\section*{One quantum mode that carries the coth law}

A fully depleted, uniformly doped layer has a parabolic band edge, and a parabola is the potential of one harmonic mode. I use that mode to obtain the thermionic-field exponent in closed form, then compare it with tunnelling through the contact barrier.

The general statement concerns electrons with Boltzmann occupation that cross a depletion parabola of height $E_b$. All energies count from the bulk conduction-band edge. With
\begin{equation}
E_{00}=\frac{q\hbar}{2}\sqrt{\frac{N}{m\varepsilon}},\qquad u=\frac{E_{00}}{kT},
\end{equation}
the current per unit energy has its peak and its exponential factor at
\begin{equation}
E_m=\frac{E_b}{\cosh^2 u},\qquad e^{-E_b/E_0},\qquad E_0=E_{00}\coth u .
\end{equation}
Here $q>0$ is the elementary charge, $N$ the density of ionised donors, $m$ the effective mass and $\varepsilon$ the static permittivity, vacuum factor included.

\subsection*{From depletion layer to mode}

I measure $s$ from the depletion edge towards the metal. Poisson's equation for the electron's potential energy is $V''=q^2N/\varepsilon$, with $V(0)=V'(0)=0$. Hence
\begin{equation}
V(s)=\tfrac12 m\omega^2s^2,\qquad \omega^2=\frac{q^2N}{m\varepsilon},\qquad E_{00}=\tfrac12\hbar\omega .
\end{equation}
So $E_{00}$ is the zero-point energy of the parabola. The metal begins at $s=W$, where $V(W)=E_b$:
\begin{equation}
W=\sqrt{\frac{2\varepsilon E_b}{q^2N}} .
\end{equation}

My smallest model keeps one electron and one coordinate. I continue the parabola to both sides, remove the metal, and ask how probable it is to find the thermal electron at $s=W$, relative to $s=0$. The levels and densities are
\begin{equation}
E_n=(2n+1)E_{00},\qquad
|\psi_n(s)|^2=\frac{H_n^2(\xi)\,e^{-\xi^2}}{\sqrt{\pi}\,\ell\,2^n n!},
\end{equation}
with $\ell=\sqrt{\hbar/(m\omega)}$ and $\xi=s/\ell$. At the barrier top,
\begin{equation}
\xi_W^2=\frac{m\omega W^2}{\hbar}=\frac{2E_b}{\hbar\omega}=\frac{E_b}{E_{00}} .
\end{equation}

\subsection*{Closed-form solution}

I weight each level with its Boltzmann factor, $\beta=1/kT$, and leave the sum unnormalised:
\begin{equation}
P(s)=\sum_{n=0}^{\infty}e^{-\beta E_n}|\psi_n(s)|^2 .
\end{equation}
Mehler's formula at equal arguments, valid for $|t|<1$, reads
\begin{equation}
\sum_{n=0}^{\infty}\frac{t^n H_n^2(\xi)}{2^n n!}
=\frac{1}{\sqrt{1-t^2}}\exp\!\left(\frac{2t\,\xi^2}{1+t}\right).
\end{equation}
I set $t=e^{-2u}$. Together with $e^{-\xi^2}$ the exponent becomes
\begin{equation}
-\xi^2\left(1-\frac{2t}{1+t}\right)=-\xi^2\,\frac{1-t}{1+t}=-\xi^2\tanh u ,
\end{equation}
and the prefactor follows from $e^{-2u}/(1-e^{-4u})=1/(2\sinh 2u)$:
\begin{equation}
P(s)=\frac{1}{\ell\sqrt{2\pi\sinh 2u}}\;e^{-\xi^2\tanh u}.
\end{equation}
The prefactor does not depend on $s$. With $\xi_W^2=E_b/E_{00}$ I get
\begin{equation}
\frac{P(W)}{P(0)}=\exp\!\left(-\frac{E_b}{E_{00}}\tanh u\right)=e^{-E_b/E_0}.
\end{equation}
This holds for every $E_b\ge 0$ and every $T>0$ in the one-mode model. No semiclassical step has been used.

\subsection*{Which levels reach the barrier top}

The share of level $n$ in the density at $W$ is
\begin{equation}
p_n=\frac{e^{-\beta E_n}|\psi_n(W)|^2}{P(W)} .
\end{equation}
Its mean energy follows by differentiating with respect to $\beta$ at fixed $W$. The relevant part of the logarithm is
\begin{equation}
\ln P(W)=-\frac{E_b}{E_{00}}\tanh(\beta E_{00})-\tfrac12\ln\sinh(2\beta E_{00})+\text{const},
\end{equation}
so that
\begin{equation}
\langle E\rangle_W=-\frac{\partial\ln P(W)}{\partial\beta}
=\frac{E_b}{\cosh^2u}+E_{00}\coth 2u .
\end{equation}
The first term is $E_m$. The second does not contain $E_b$, so $\langle E\rangle_W/E_b$ tends to $1/\cosh^2u$ when $E_b$ grows at fixed $E_{00}$ and $T$. A second derivative gives the variance:
\begin{equation}
\sigma_W^2=\frac{\partial^2\ln P(W)}{\partial\beta^2}
=\frac{2E_{00}E_b\tanh u}{\cosh^2u}+\frac{2E_{00}^2}{\sinh^2 2u}.
\end{equation}

\subsection*{Numbers for a Pt/n-GaN model contact}

I take $N=3 \times 10^{18}\ \mathrm{cm^{-3}}$ and $T=300$ K. For the field along $c$, the relative static permittivity of wurtzite GaN is 10.4 (compiled value, Ioffe Institute). I assume an isotropic effective mass of 0.2 free-electron masses and a band bending $E_b=1$ eV at the platinum. These two assumptions make the results those of a model contact. They are
\begin{align}
kT&=25.9\ \text{meV}, & E_{00}&=22.3\ \text{meV}, & u&=0.863,\\
W&=19.6\ \text{nm}, & E_0&=32.0\ \text{meV}, & E_m&=0.513\ \text{eV}.
\end{align}
The exponent is $E_b/E_0=31.3$, a suppression by 13.6 decades. The factor $e^{-E_b/kT}$ for crossing at the barrier top has the exponent 38.7.

Five rungs of the ladder show the peak in the level shares:

\begin{center}
\begin{tabular}{rrr}
$n$ & $E_n$ (eV) & $100\,p_n$\\
\hline
4 & 0.201 & 0.30\\
8 & 0.379 & 6.79\\
12 & 0.557 & 13.57\\
16 & 0.736 & 4.12\\
20 & 0.914 & 0.22
\end{tabular}
\end{center}

Among these five, $n=12$ contributes most. Lower levels are better occupied but decay further before they reach $W$; higher levels reach $W$ with less decay but are less occupied.

\subsection*{The contact itself}

Now I restore the metal at $s=W$ and the flat bulk band at $s<0$. I count electrons passing from semiconductor to metal and let the transmission $D$ depend on the energy $E$ of motion normal to the contact. Integration over the transverse energies gives the supply $kT\ln[1+e^{(E_F-E)/kT}]$, up to a constant. Its Boltzmann form is proportional to $e^{-E/kT}$, and the common factor $e^{E_F/kT}$ drops out of an exponent counted from the band edge.

I check the Boltzmann form at $E_m$. With one spherical, spin-degenerate band and electron density $N$, the chemical potential of the ideal gas lies below its zero-temperature value $\hbar^2(3\pi^2N)^{2/3}/(2m)=37.9$ meV. Since $y-y^2/2<\ln(1+y)<y$ for $y>0$, the relative change of the supply at $E_m$ is below $\tfrac12e^{-18.4}$.

For $0<E<E_b$ I use the WKB transmission $D=e^{-S(E)}$ with unit prefactor. The turning point is at $s=W\sqrt z$, where $z=E/E_b$. Writing $s=Wy$,
\begin{align}
S(E)&=\frac{2}{\hbar}\int_{W\sqrt z}^{W}\!\sqrt{2m\,[V(s)-E]}\;ds
=\frac{2W\sqrt{2mE_b}}{\hbar}\int_{\sqrt z}^{1}\!\sqrt{y^2-z}\;dy\\
&=\frac{E_b}{E_{00}}\left[\sqrt{1-z}-z\,\operatorname{arcosh}\frac{1}{\sqrt z}\right].
\end{align}
The last line uses $W\sqrt{2mE_b}/\hbar=E_b/E_{00}$. The integrand of the current is then $e^{-\Phi}$ with
\begin{equation}
\Phi=\frac{E_b}{E_{00}}\,g(z),\qquad
g(z)=uz+\sqrt{1-z}-z\,\operatorname{arcosh}\frac{1}{\sqrt z}.
\end{equation}
In the derivative the two algebraic terms cancel, which leaves
\begin{equation}
g'(z)=u-\operatorname{arcosh}\frac{1}{\sqrt z},\qquad
g''(z)=\frac{1}{2z\sqrt{1-z}}>0 .
\end{equation}
So $g$ has one minimum, at $z_m=1/\cosh^2u$. There $\sqrt{1-z_m}=\tanh u$, and the two terms $\pm uz_m$ cancel:
\begin{equation}
g(z_m)=\tanh u,\qquad \Phi(E_m)=\frac{E_b}{E_{00}}\tanh u=\frac{E_b}{E_0}.
\end{equation}
By Laplace's method, $e^{-E_b/E_0}$ is the exponential factor of the tunnelling current when $E_b/E_{00}\to\infty$ at fixed $u$. Energies above $E_b$ do not change it: with $D\le1$ they add at most $kT\,e^{-E_b/kT}$ to the integral, and $\tanh u<u$ makes this exponent the larger one.

\subsection*{Comparison}

The curvature at the minimum gives the contact's energy distribution the Gaussian variance
\begin{equation}
\sigma_m^2=\frac{1}{\Phi''(E_m)}=\frac{E_{00}E_b}{g''(z_m)}=\frac{2E_{00}E_b\tanh u}{\cosh^2u},
\end{equation}
where $\Phi''$ is taken with respect to $E$. This is the first term of $\sigma_W^2$. For the model contact I find:

\begin{center}
\begin{tabular}{lrr}
 & contact, WKB & one mode\\
\hline
exponent & 31.3 & 31.3\\
centre of energies (eV) & 0.513 & 0.537\\
width of energies (eV) & 0.126 & 0.127
\end{tabular}
\end{center}

The centre is the peak $E_m$ in the contact column and the mean $\langle E\rangle_W$ in the mode column. They differ by $E_{00}\coth2u=23.8$ meV. The exponents agree because both problems balance the same two costs. In WKB, the density of level $n$ decays between its turning point and $W$ by $e^{-S(E_n)}$, and its occupation supplies $e^{-E_n/kT}$. The spacing $2E_{00}$ becomes dense on the scale $E_b$ when $E_b/E_{00}\to\infty$, so the sum over levels then selects the same minimum of $\Phi$ as the integral over energies.

The level shares $p_n$ of the mode are compared with the contact's energy distribution $e^{-\Phi}$ for the model contact, at $N=3 \times 10^{18}\ \mathrm{cm^{-3}}$, $T=300$ K and $E_b=1$ eV. The contact curve is normalised by Laplace's method and multiplied by the level spacing, which gives the factor $2E_{00}/(\sigma_m\sqrt{2\pi})$ at its peak $E_m$. Both distributions have nearly the same width, but the mode's shares lie below the curve on the low-energy flank and above it on the high-energy flank.

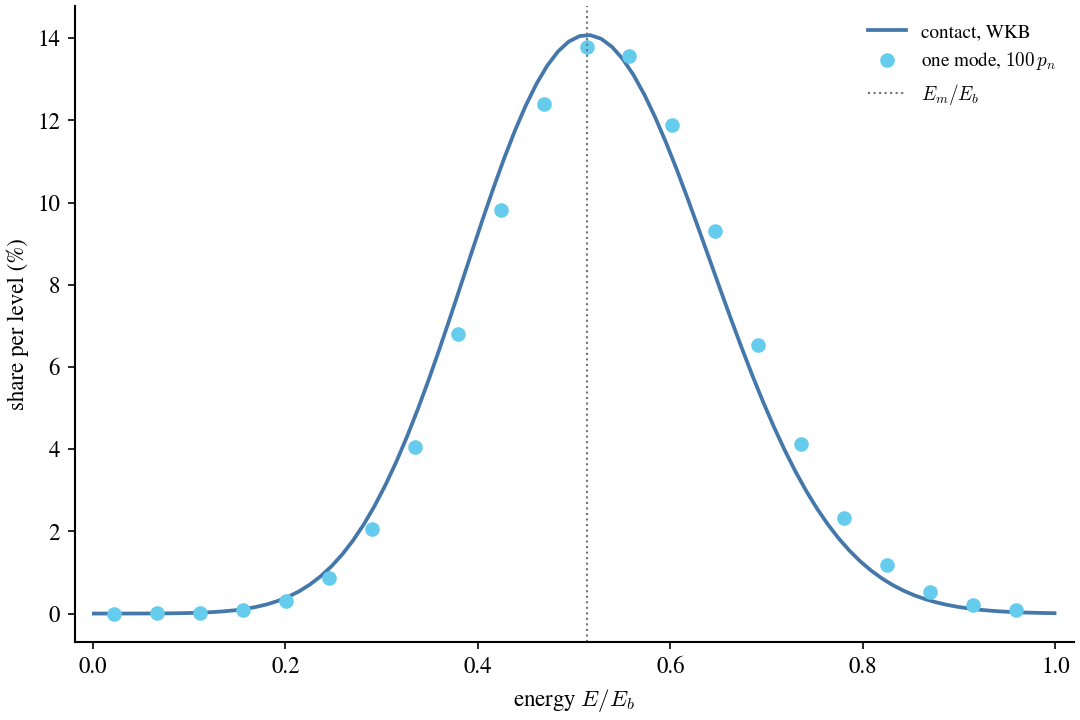

The two temperature limits have a direct reading in the mode:
\begin{itemize}
\item For $T\to0$, $E_0\to E_{00}$ and $E_m\to0$. The ground level remains, with density ratio $e^{-E_b/E_{00}}$ and energy $E_{00}$.
\item For $T\to\infty$, $E_0/kT=u\coth u\to1$ and $E_m\to E_b$. The mode's mean energy at $W$ approaches $E_b+kT/2$: the potential energy at $W$ plus the classical kinetic energy of one coordinate.
\end{itemize}

A forward voltage $U$ that lowers the band bending to $E_b-qU>0$, with $N$ and the bulk occupation unchanged, leaves $E_{00}$ and $E_0$ as they were. The exponential factor therefore grows by $e^{qU/E_0}$. Written as $e^{qU/(\eta kT)}$, this gives
\begin{equation}
\eta=\frac{E_0}{kT}=u\coth u=1.24
\end{equation}
for the model contact.